# Quasi-chemical correction to the critical temperature of an alloy

## Result and premises

Two species mix on a sublattice of coordination $z>2$ with a nearest-neighbour interaction parameter $\Omega>0$. In the quasi-chemical approximation, which is equivalent to the Bethe approximation, the miscibility gap closes at equal fractions of the two species and at the temperature

$$T_c=\frac{\Omega}{Rz\ln[z/(z-2)]}.\tag{1}$$

Random mixing gives $T_0=\Omega/(2R)$ instead. The ratio $T_c/T_0$ is less than one and is fixed by $z$. On a face-centred cubic (fcc) sublattice, where $z=12$, short-range order lowers the critical temperature by 8.6 percent.

The premises are the following.

1. The sublattice is rigid and has a large number $N$ of equivalent sites, each occupied by A or B. In a III-V alloy $\mathrm{A}_{1-x}\mathrm{B}_x\mathrm{C}$ these are the cation sites. The species C fills the anion sublattice and adds no configurational entropy.
2. The energy is a sum over bonds, a bond being a pair of nearest neighbours within the mixed sublattice. The bond energies $e_{AA}$, $e_{BB}$ and $e_{AB}$ are constants. There is no separate elastic, vibrational or volume term, so the Helmholtz and Gibbs free energies of mixing coincide.
3. Each phase is a homogeneous bulk phase whose atomic arrangement is in equilibrium. Coexisting phases have no interface or coherency energy.
4. Configurations are counted by treating the bonds as independent, as specified in Problem 3.

**Conventions.** The fraction of B is $x$, with $0<x<1$, and $q=x(1-x)$. Molar quantities refer to one mole of sites of the mixed sublattice. With the Avogadro constant $N_A$ and the gas constant $R=N_Ak_B$, define

$$w=e_{AB}-\tfrac12(e_{AA}+e_{BB}),\qquad \Omega=N_Azw,\qquad \eta=e^{w/k_BT}=e^{\Omega/zRT}.\tag{2}$$

A positive $\Omega$ means that unlike bonds cost energy, and it makes $\eta>1$.

The molar free energy of mixing is $f$, and primes denote total derivatives with respect to $x$ at fixed $T$. The *spinodal* is the curve $f''=0$. The *binodal* gives the compositions of coexisting phases, which share a tangent to $f(x)$. Their branches below $x=1/2$ are called $x_s$ and $x_b$. The *critical temperature* is the highest temperature at which $f''$ vanishes at some composition.

## Problem 1. The energy of mixing

Let $p_{ij}$ be the probability that a bond has species $i$ at its first end and species $j$ at its second, and put $p_{AB}=p_{BA}=y$. Show that the molar energy of mixing is $U=\Omega y$.

**Solution.** Either end of a bond is a site of the lattice, so it holds B with probability $x$ and A with probability $1-x$. Hence $p_{BB}+y=x$ and $p_{AA}+y=1-x$, that is,

$$p_{AA}=1-x-y,\qquad p_{BB}=x-y.\tag{3}$$

At a given composition the single variable $y$ therefore fixes all four probabilities. It lies between zero and the smaller of $x$ and $1-x$.

There are $Nz/2$ bonds, and their total energy is

$$E=\frac{Nz}{2}\left[p_{AA}e_{AA}+p_{BB}e_{BB}+2ye_{AB}\right]=\frac{Nz}{2}\left[(1-x)e_{AA}+xe_{BB}\right]+Nzyw.$$

The first term on the right is the energy of the unmixed components. The second is $w$ times the number $Nzy$ of unlike bonds. For $N=N_A$ it becomes

$$U=\Omega y.\tag{4}$$

## Problem 2. The random-mixing reference

Suppose that the sites are occupied independently. Show that the critical temperature is $T_0=\Omega/(2R)$, and that below it the spinodal and the binodal obey, respectively,

$$q=\frac{RT}{2\Omega},\qquad T=\frac{\Omega(1-2x)}{RL},\qquad\text{where } L=\ln\frac{1-x}{x}.\tag{5}$$

**Solution.** Independent occupation gives $y=q$. The number of arrangements is $N!/[(Nx)!\,(N-Nx)!]$, and Stirling's formula turns its logarithm into the ideal entropy of mixing. Thus

$$f_0=\Omega q+RT\left[x\ln x+(1-x)\ln(1-x)\right],$$

$$f_0'=\Omega(1-2x)-RTL,\qquad f_0''=\frac{RT}{q}-2\Omega.$$

Setting $f_0''=0$ gives the spinodal. Since $q$ has its maximum $1/4$ at $x=1/2$, the highest spinodal temperature is $\Omega/(2R)$.

The binodal follows from three properties that hold below the critical temperature. The free energy is symmetric under $x\to1-x$, so its slope vanishes at $x=1/2$. The slope tends to $-\infty$ as $x\to0$. The slope rises for $x<x_s$ and falls between $x_s$ and $1/2$.

It follows that the slope is positive at $x_s$ and has a single zero $x_b$ between $0$ and $x_s$. The points $x_b$ and $1-x_b$ are the two lowest points of the free energy, and the horizontal line through them is the common tangent. The binodal is therefore the solution of $f_0'=0$ with $x\ne1/2$, which is the second relation in (5).

## Problem 3. The entropy of independent bonds

Take the number of configurations with given $x$ and $y$ to be proportional to the number of ways of distributing the four kinds of ordered pair over the bonds. Choose the proportionality factor to be independent of $y$, and such that the count of Problem 2 is recovered at $y=q$. With $x_A=1-x$ and $x_B=x$, show that the molar entropy is

$$\frac SR=(z-1)\sum_i x_i\ln x_i-\frac z2\sum_{i,j}p_{ij}\ln p_{ij},\tag{6}$$

and that it does not exceed the ideal entropy of mixing.

**Solution.** With $M=Nz/2$ bonds the prescribed count is

$$W=C(x)\,\frac{M!}{\prod_{i,j}(Mp_{ij})!},\qquad \ln W=\ln C-M\sum_{i,j}p_{ij}\ln p_{ij},$$

where Stirling's formula has been used for large $N$. At $y=q$ the probabilities factorise, $p_{ij}=x_ix_j$, and the double sum equals $2\sum_i x_i\ln x_i$. At this point $\ln W$ must equal $-N\sum_i x_i\ln x_i$. Therefore

$$\ln C=(2M-N)\sum_i x_i\ln x_i=N(z-1)\sum_i x_i\ln x_i,$$

and $S=k_B\ln W$ with $N=N_A$ gives (6).

Summing $p_{ij}$ over one index gives the site fraction belonging to the other, so (6) can be rearranged as

$$\frac SR=-\sum_i x_i\ln x_i-\frac z2\sum_{i,j}p_{ij}\ln\frac{p_{ij}}{x_ix_j}.$$

The inequality $\ln u\ge1-1/u$ shows that the last sum is at least $\sum_{i,j}(p_{ij}-x_ix_j)=0$, with equality when $p_{ij}=x_ix_j$. Reducing the number of unlike bonds below its random value thus lowers the energy (4) at a cost in entropy.

## Problem 4. The equilibrium short-range order

Minimise the free energy

$$f(x,y)=\Omega y-TS(x,y)\tag{7}$$

with respect to $y$. Show that the minimum satisfies the quasi-chemical condition

$$p_{AA}\,p_{BB}=\eta^2y^2,\tag{8}$$

whose solution is

$$y=\frac{2q}{b+1},\qquad b=\sqrt{1+4q(\eta^2-1)}.\tag{9}$$

Find the short-range order parameter $\alpha=1-y/q$.

**Solution.** By (3), an increase of $y$ lowers $p_{AA}$ and $p_{BB}$ by the same amount as it raises each of the two unlike probabilities. Differentiation of (7) gives

$$\frac{\partial f}{\partial y}=\Omega+\frac{zRT}{2}\ln\frac{y^2}{p_{AA}p_{BB}},\qquad \frac{\partial^2f}{\partial y^2}=\frac{zRT}{2}\left(\frac2y+\frac1{p_{AA}}+\frac1{p_{BB}}\right)>0.$$

The first derivative rises from $-\infty$ to $+\infty$ across the allowed interval of $y$. It has one zero, and that zero is the minimum. With the definition (2) of $\eta$, the condition for the zero is (8).

Since $p_{AA}p_{BB}=q-y+y^2$, equation (8) is the quadratic

$$(\eta^2-1)y^2+y-q=0.$$

Its positive root obeys $2(\eta^2-1)y=b-1$. Multiplying by $b+1$ and using $b^2-1=4q(\eta^2-1)$ gives (9). The order parameter is then

$$\alpha=\frac{b-1}{b+1}.\tag{10}$$

Because $\eta>1$, we have $b>1$ and $\alpha>0$: like atoms cluster. The mean number of B neighbours of a B atom is

$$\frac{zp_{BB}}{x}=z\left[x+\alpha(1-x)\right],$$

which exceeds the random value $zx$. As $T\to\infty$, both $\eta$ and $b$ tend to one and $\alpha$ tends to zero.

## Problem 5. Slope and curvature of the free energy

From here on, $f(x)$ denotes (7) evaluated at the equilibrium value (9) of $y$. Show that its slope $\mu=f'$ and its curvature are

$$\frac{\mu}{RT}=\frac z2\ln\frac{p_{BB}}{p_{AA}}-(z-1)\ln\frac{x}{1-x},\tag{11}$$

$$f''=\frac{RT}{2q}\left[\frac zb-(z-2)\right].\tag{12}$$

**Solution.** The chain rule gives $f'=\partial f/\partial x+y'\,\partial f/\partial y$, and the second term vanishes at the minimum. At fixed $y$, the probability $p_{BB}$ has derivative $+1$ with respect to $x$ and $p_{AA}$ has derivative $-1$. Differentiating (6) with these values gives (11).

The curvature does depend on the response of $y$ to the composition. Differentiation of the quadratic in Problem 4 gives $[2(\eta^2-1)y+1]\,y'=1-2x$. The bracket equals $b$, so

$$y'=\frac{1-2x}{b}.$$

Now use $p_{AA}+p_{BB}=1-2y$, $p_{AA}-p_{BB}=1-2x$ and (8):

$$\frac{d}{dx}\ln\frac{p_{BB}}{p_{AA}}=\frac{1-y'}{p_{BB}}+\frac{1+y'}{p_{AA}}=\frac{b(1-2y)-(1-2x)^2}{b\,\eta^2y^2}.$$

By (9), $(1-2x)^2=1-4q=1-2y(b+1)$. The numerator therefore reduces to $b-1+2y$, which equals $2\eta^2y$ because $b-1=2(\eta^2-1)y$. Hence

$$\frac{d}{dx}\ln\frac{p_{BB}}{p_{AA}}=\frac{2}{by}=\frac1q\left(1+\frac1b\right).$$

The derivative of $\ln[x/(1-x)]$ is $1/q$. Putting both derivatives into (11) gives

$$f''=\frac{RT}{q}\left[\frac z2\left(1+\frac1b\right)-(z-1)\right],$$

which is (12).

## Problem 6. The critical temperature and the spinodal

Prove (1). Show that below $T_c$ the spinodal is

$$q_s=\frac{z-1}{(z-2)^2(\eta^2-1)},\qquad x_s=\tfrac12\left(1-\sqrt{1-4q_s}\right),\tag{13}$$

and find $\alpha$ at the critical point.

**Solution.** For $z>2$, the curvature (12) is positive, zero or negative according as $b$ is less than, equal to or greater than

$$\eta_c=\frac{z}{z-2}.$$

At a given temperature, $b$ increases with $q$. Its largest value is reached at $x=1/2$, where (9) gives $b=\eta$. Moreover, $\eta$ increases steadily as the temperature falls. There are thus three cases.

- For $\eta<\eta_c$, the curvature is positive at every composition. The free energy is convex and there is no gap.
- For $\eta=\eta_c$, the curvature vanishes at $x=1/2$ and is positive elsewhere.
- For $\eta>\eta_c$, the curvature is negative in an interval centred on $x=1/2$, and the alloy separates into two phases.

The middle case is the critical point. By (2) it lies at

$$\frac{\Omega}{zRT_c}=\ln\frac{z}{z-2},$$

which proves (1).

The ends of the unstable interval satisfy $b=\eta_c$, or $4q(\eta^2-1)=\eta_c^2-1$. Since $\eta_c^2-1=4(z-1)/(z-2)^2$, this is the first relation in (13). The second is the smaller root of $x(1-x)=q_s$.

Putting $b=\eta_c$ into (10) gives

$$\alpha_c=\frac{1}{z-1}.$$

The order parameter has this value along the whole spinodal, the critical point included.

## Problem 7. The size of the correction

Show that $T_c<T_0$ for every $z>2$, and that

$$\frac{T_c}{T_0}=\frac{2}{z\ln[z/(z-2)]}=1-\frac1z-\frac1{3z^2}+O(z^{-3}).\tag{14}$$

Identify the term of the curvature that produces the lowering.

**Solution.** Dividing (1) by $\Omega/(2R)$ removes $\Omega$ and gives the closed form. The logarithmic series converges for $z>2$ and yields

$$\frac{T_0}{T_c}=-\frac z2\ln\left(1-\frac2z\right)=\sum_{n=0}^{\infty}\frac{(2/z)^n}{n+1}=1+\frac1z+\frac{4}{3z^2}+\dots$$

Every term after the first is positive and decreases with $z$. Hence $T_c<T_0$, and $T_c$ rises towards $T_0$ as $z\to\infty$ at fixed $\Omega$. In the reciprocal series the coefficient of $z^{-2}$ is $1-4/3=-1/3$, which gives (14). The closed form has the following values.

| $z$ | $T_c/T_0$ | $\alpha_c$ |
|---|---|---|
| 4 | 0.721 | 1/3 |
| 6 | 0.822 | 1/5 |
| 8 | 0.869 | 1/7 |
| 12 | 0.914 | 1/11 |

At $x=1/2$, where $b=\eta$, equation (12) can be written as

$$f''=4RT-2zRT\left(1-e^{-\Omega/zRT}\right).$$

Random mixing gives $4RT-2\Omega$ at the same composition. Since $1-e^{-u}<u$ for $u>0$, the negative term is smaller in magnitude than $2\Omega$. Allowing the bonds to rearrange thus raises the curvature at $x=1/2$, and a lower temperature is needed to bring it to zero.

## Problem 8. Equivalence with the Bethe approximation

Consider a central site and its $z$ neighbours. Each unlike bond from the centre has the Boltzmann weight $1/\eta$, and a B atom at the centre has the weight $\lambda$ relative to A. Bethe's premise is that all other influences, including any bonds among the neighbours, act on each neighbour independently through a weight $r$ for B relative to A. Show that the equivalence of the centre and a neighbour requires

$$r=\lambda\,t^{\,z-1},\qquad t=\frac{\eta r+1}{\eta+r},\tag{15}$$

and that this reproduces (8), (11) and (1).

**Solution.** Single out one neighbour and sum over the other $z-1$. Each of those contributes $1+r/\eta$ if the centre is A, and $1/\eta+r$ if it is B. The ratio of the second factor to the first is $t$. With the centre as the first index,

$$p_{AA}:p_{AB}:p_{BA}:p_{BB}=1:\frac r\eta:\frac{\lambda t^{z-1}}{\eta}:\lambda r\,t^{z-1}.$$

The two sites have the same composition when $p_{AB}=p_{BA}$, which is (15). The proportions then become $1:r/\eta:r/\eta:r^2$, and these satisfy (8). They also give

$$\frac{p_{BB}}{p_{AA}}=r^2,\qquad \frac{x}{1-x}=\frac{r^2+r/\eta}{1+r/\eta}=rt.$$

Insertion into (11) gives

$$\frac{\mu}{RT}=\ln r-(z-1)\ln t=\ln\lambda.$$

Thus $\lambda=e^{\mu/RT}$, which is the grand-canonical weight for replacing A by B. The two approximations have the same bond probabilities and the same chemical potential difference at every composition.

The composition $x=1/2$ corresponds to $r=1$, where $d\ln t/d\ln r=(\eta-1)/(\eta+1)$. The derivative of $\mu$ vanishes there when

$$(z-1)\,\frac{\eta-1}{\eta+1}=1.$$

The solution is $\eta=z/(z-2)$, which gives (1) again.

## Problem 9. The binodal

With $L=\ln[(1-x)/x]$, show that a phase of composition $x\ne1/2$ lies on the binodal at the temperature

$$T_b(x)=\frac{\Omega}{zR}\left[\ln\frac{\sinh(L/2)}{\sinh\left[(z-2)L/(2z)\right]}\right]^{-1}.\tag{16}$$

Find the limits $x\to1/2$ and $z\to\infty$.

**Solution.** The three properties used in Problem 2 hold here too. The free energy is symmetric, because exchanging $x$ and $1-x$ leaves $y$ unchanged and exchanges $p_{AA}$ with $p_{BB}$. As $x\to0$, equations (8) and (9) give $y/x\to1$ and $p_{BB}/x^2\to\eta^2$, so that $\mu-RT\ln x\to\Omega$ and the slope tends to $-\infty$. The sign of the curvature was found in Problem 6.

The binodal is therefore given by $\mu=0$, or $\lambda=1$. Equation (15) then reads $r=t^{z-1}$, so $x/(1-x)=t^z$ and $t=e^{-L/z}$. Solving the definition of $t$ for $\eta$ gives

$$\eta=\frac{1-rt}{t-r}=\frac{1-t^z}{t-t^{z-1}}=\frac{\sinh(L/2)}{\sinh\left[(z-2)L/(2z)\right]},$$

where the last step divides numerator and denominator by $2e^{-L/2}$. With (2), this is (16).

As $x\to1/2$, $L$ tends to zero and the ratio of the hyperbolic sines tends to $z/(z-2)$. The binodal thus closes at $T_c$.

For $z\to\infty$ at fixed $x$, expansion to first order in $1/z$ gives $z\ln\eta\to L\coth(L/2)=L/(1-2x)$. Equation (16) then becomes the random-mixing binodal in (5).

## Problem 10. The cation sublattice of zincblende InGaN

Model zincblende $\mathrm{In}_x\mathrm{Ga}_{1-x}\mathrm{N}$ by the four premises, with A = Ga and B = In. Take an assumed interaction parameter $\Omega$ = 25 kJ/mol. Results that depend on this value belong to the model and are not measured properties of InGaN.

(a) Find $z$, both critical temperatures and the relative lowering.

(b) Compare the binodals and spinodals of the two treatments at 800 K, 1000 K and 1200 K.

(c) Decide whether an alloy with $x$ = 0.15 is stable as a single phase at 1200 K, and find its short-range order.

**Solution.** (a) In the zincblende structure the cations occupy an fcc lattice. With cube edge $a$, its sites are $(a/2)(n_1,n_2,n_3)$, where the integers have an even sum. The sum of their squares is then even too, and its smallest nonzero value is 2. The nearest cations therefore have one index zero and the other two equal to $\pm1$. Three positions for the zero and four choices of sign give $z=12$. The nitrogen neighbours belong to the other sublattice and do not count towards $z$.

The assumed $\Omega$ corresponds to $w$ = 21.6 meV for each unlike bond. The critical temperatures are

$$T_0=\frac{\Omega}{2R},\qquad T_c=\frac{\Omega}{12R\ln(6/5)}.$$

Their values are $T_0$ = 1503 K and $T_c$ = 1374 K, a difference of 129 K. The relative lowering,

$$1-\frac{T_c}{T_0}=1-\frac{1}{6\ln(6/5)},$$

is 8.6 percent and is independent of the assumed $\Omega$. At the critical point $\alpha_c=1/11$, so an In atom has on average 6.55 In atoms among its 12 cation neighbours, against 6 for random mixing.

(b) The random-mixing values follow from (5). The quasi-chemical values follow from (13) and from solving $T_b(x)=T$ with (16). The table gives the Ga-rich branches, and the In-rich branches lie at $1-x_b$ and $1-x_s$.

| $T$ (K) | $x_b$, random | $x_b$, quasi-chemical | $x_s$, random | $x_s$, quasi-chemical |
|---|---|---|---|---|
| 800 | 0.0280 | 0.0308 | 0.158 | 0.148 |
| 1000 | 0.0701 | 0.0828 | 0.211 | 0.216 |
| 1200 | 0.143 | 0.188 | 0.275 | 0.306 |

At all three temperatures, short-range order raises the solubility $x_b$ of indium and so narrows the miscibility gap.

The shift of the spinodal changes sign. With $v=2\Omega/(zRT)$, the random-mixing spinodal is $q=1/(zv)$, and the ratio of the quasi-chemical $q_s$ to it is

$$\frac{z(z-1)}{(z-2)^2}\,\frac{v}{e^v-1}.$$

This ratio equals $T_0/T_c>1$ at $T_c$. It falls steadily to zero on cooling, because $(e^v-1)/v$ is a power series in $v$ with positive coefficients. It passes through one at $v$ = 0.532, which in the model is 942 K. Above that temperature short-range order narrows the unstable interval, and below it short-range order widens the interval.

Where in the phase diagram does short-range order matter most? The figure shows the Ga-rich branches of the binodal and the spinodal in both treatments, from (5), (13) and (16), for $z=12$ and the assumed $\Omega$ = 25 kJ/mol. The binodal is lowered most at $x=1/2$, where the gap closes at $T_c$ = 1374 K instead of $T_0$ = 1503 K, and the two binodals draw together as the alloy becomes dilute, whereas the two spinodals cross at 942 K.

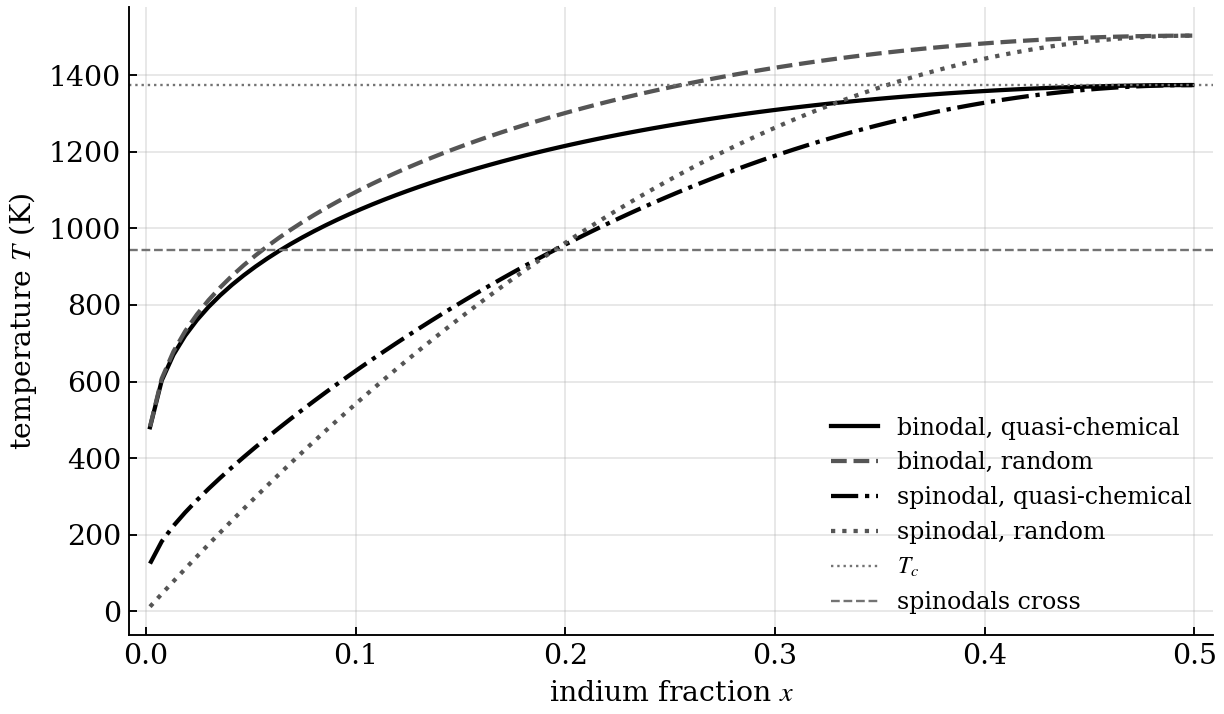

(c) For $x$ = 0.15, equation (5) puts the binodal at 1213 K and (16) puts it at 1144 K. The temperature 1200 K lies between the two. With random mixing the alloy lies between the binodal and the spinodal and is metastable. In the quasi-chemical treatment it lies outside the gap and is stable as a single phase.

At this composition and temperature, (2), (9) and (10) give $\eta$ = 1.232, $b$ = 1.124 and $\alpha$ = 0.0586. An In atom in the stable phase of the model then has on average 2.40 In atoms among its 12 cation neighbours, against 1.80 in a random alloy of the same composition.